# Three errors, one figure of merit

The curves compare two limiting formulas with the full integrals for a model parabolic band, in which the carriers' scattering length grows as the square root of their energy. $E_F$ is the Fermi level and $E_c$ the band edge.

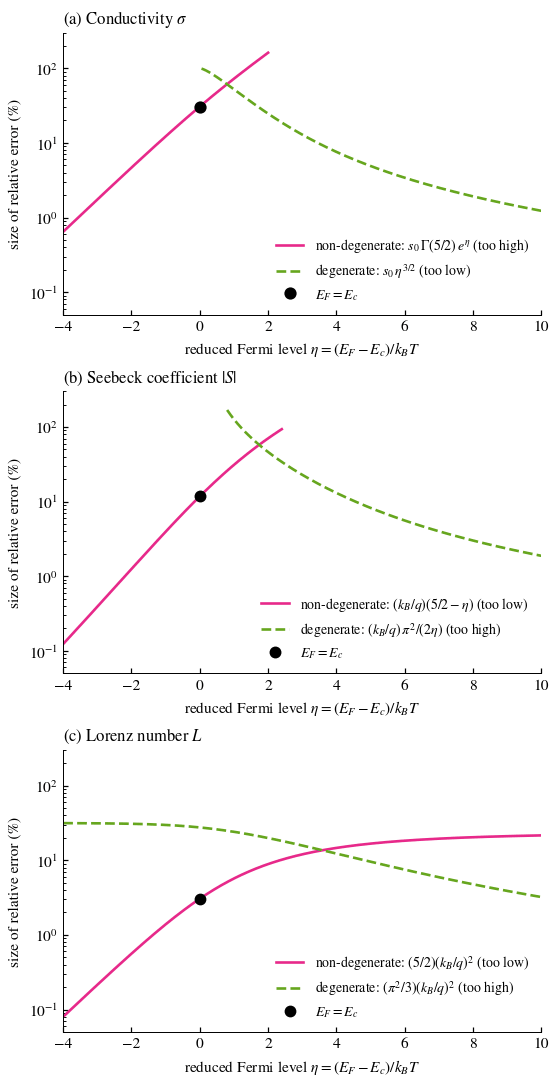

## Reading the errors

**1. What is the true Lorenz number $L$ where the two curves in panel (c) cross?**

There, one formula is too low by the same fraction as the other is too high, so the truth is their mean:

$$L=\tfrac12\left(\tfrac52+\tfrac{\pi^2}{3}\right)(k_B/q)^2\approx2.9\,(k_B/q)^2.$$

The axis below the crossing tells you which Fermi level this belongs to.

**2. At $E_F=E_c$, how wrong is the power factor $S^2\sigma$ from the non-degenerate formulas?**

The black dots give $\sigma$ about 30% too high and $|S|$ about 12% too low. Since $S$ enters squared,

$$1.30\times0.88^2\approx1.01.$$

Two poor inputs give a power factor good to a few per cent.

## Combining them

**3. Does this cancellation survive at $\eta=1$?**

Read the magenta curves in (a) and (b) there, as fractions $a$ and $b$, and form $(1+a)(1-b)^2$. You should find roughly 0.8. The conductivity error has grown, but the squared Seebeck error now outweighs it. The near-perfect result at the band edge is a coincidence of sizes, not a general rule.

**4. Back at $E_F=E_c$, let electrons carry 32% of the true thermal conductivity $\kappa$. How wrong is $ZT=S^2\sigma T/\kappa$?**

The electronic part is $L\sigma T$. The dot in (c) puts $L$ about 3% low, so this part is overestimated by a factor $1.30\times0.97\approx1.26$. The lattice part is unchanged:

$$\frac{\kappa_{\text{estimate}}}{\kappa_{\text{true}}}\approx0.68+0.32\times1.26\approx1.08.$$

Hence $ZT$ comes out at about $1.01/1.08\approx0.94$ of its true value. The conductivity error, nearly cancelled in the numerator, returns through the heat carried by the electrons.

Cost: the run behind this took 0.08 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
